# Effective thickness of a rough tunnel barrier

My model stack has a rough tunnel barrier above an amorphous Ta seed. The seed enters through the spread of barrier thickness alone. Patches of the barrier conduct in parallel, with local conductance per area

$$g(d)=g_0e^{-2qd},\qquad d>0,$$

where $g_0$ and $q$ are constants. The effective thickness $d_\text{eff}$ is that of a uniform barrier with the same mean conductance: $\langle g\rangle=g_0e^{-2qd_\text{eff}}$.

I describe the thickness by a Gaussian $p(d)$ with centre $d_0$ and standard deviation $s$. The assumed parameters are $d_0=$ 0.8 nm, $s=$ 0.2 nm and $q=$ 8 nm⁻¹. $\Phi$ denotes the standard normal cumulative distribution.

## Attempt (wrong)

The Gaussian puts a fraction $\Phi(-d_0/s)=$ 3.17 × 10⁻⁵ of the area at $d<0$. That is tiny, so I integrate over the whole line:

$$\frac{\langle g\rangle}{g_0}=\int_{-\infty}^{\infty}e^{-2qd}\,p(d)\,\mathrm dd=e^{-2qd_0+2q^2s^2}.$$

Hence $d_\text{eff}=d_0-qs^2=$ 0.480 nm.

## Symptom

For $s>\sqrt{d_0/q}=$ 0.316 nm this formula gives a negative $d_\text{eff}$, so $\langle g\rangle>g_0$. But $g<g_0$ at every positive thickness, and an average cannot exceed all its terms.

My $s$ lies below that value, so I split the integral at $d=0$. The negative side supplies 21.2 % of the mean conductance, from thicknesses that do not exist.

## Faulty line

The fault is the lower limit $-\infty$. I judged the tail by its area, but the integral weights it by conductance. Completing the square shows what that does:

$$e^{-2qd}\,p(d)=e^{-2qd_0+2q^2s^2}\,\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(d-d_0+2qs^2)^2}{2s^2}\right].$$

The current-weighted Gaussian is centred at $d_0-2qs^2=$ 0.160 nm, less than one standard deviation from zero. The shift of this centre is $2qs^2$, twice the shift in $d_\text{eff}$.

## Mended derivation

I take the barrier to be continuous, without metal contacts through it. The thickness distribution is then the Gaussian cut at zero and renormalised:

$$p_+(d)=\frac{p(d)}{\Phi(d_0/s)},\qquad d>0.$$

Now $d_0$ and $s$ are parameters of the uncut Gaussian. The cut raises the mean thickness by 2.68 × 10⁻⁵ nm.

Integrating the completed square from zero gives

$$\frac{\langle g\rangle}{g_0}=e^{-2qd_0+2q^2s^2}\,\frac{\Phi(u)}{\Phi(v)},\qquad u=\frac{d_0-2qs^2}{s},\quad v=\frac{d_0}{s},$$

and therefore

$$\boxed{d_\text{eff}=d_0-qs^2-\frac{1}{2q}\ln\frac{\Phi(u)}{\Phi(v)}}$$

Since $u<v$, the logarithm is negative and the correction thickens the effective barrier. As $u\to\infty$, both $\Phi(u)$ and $\Phi(v)$ tend to 1, and the correction to $\langle g\rangle$ disappears. The condition for using $d_0-qs^2$ is thus $d_0-2qs^2\gg s$; the weaker $s\ll d_0$ does not secure it.

The effective thickness $d_\text{eff}$ is plotted against $s$ from both formulas, with $d_0=$ 0.8 nm and $q=$ 8 nm⁻¹ held fixed. The curves coincide at small $s$ and separate as the spread grows. The whole-Gaussian result falls below zero at $s=$ 0.316 nm, while the result for the cut distribution stays positive.

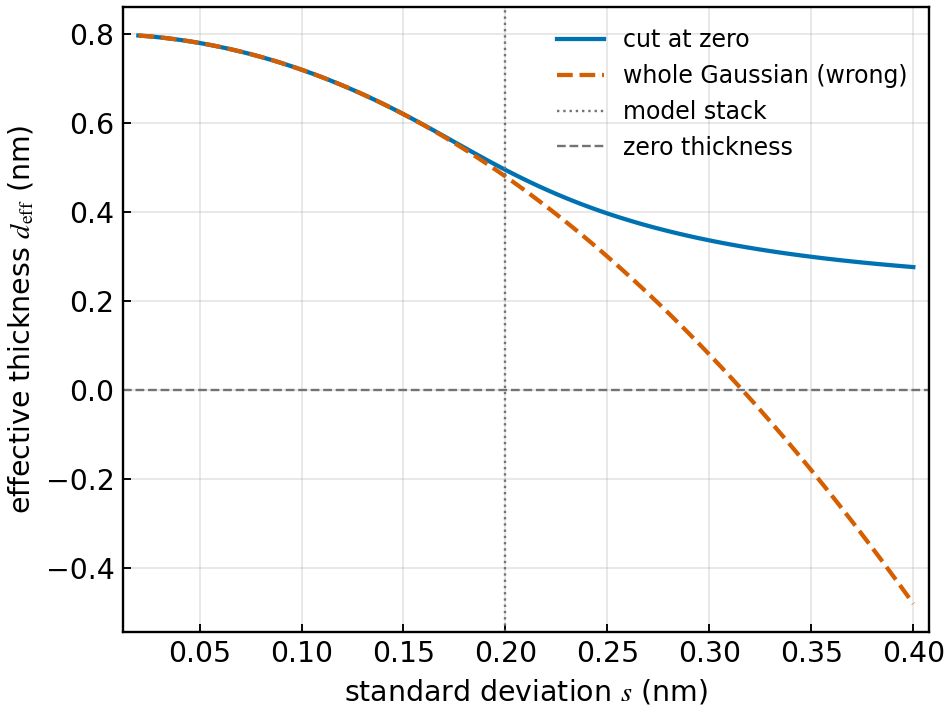

## Size of the error

| Quantity | Whole Gaussian (wrong) | Cut at zero |
|---|---|---|
| $d_\text{eff}$ (nm) | 0.4800 | 0.4949 |
| $\langle g\rangle/g_0$ | 4.62 × 10⁻⁴ | 3.64 × 10⁻⁴ |

For this model stack, the wrong attempt makes the effective barrier 0.0149 nm too thin and overstates the mean conductance by 26.9 %.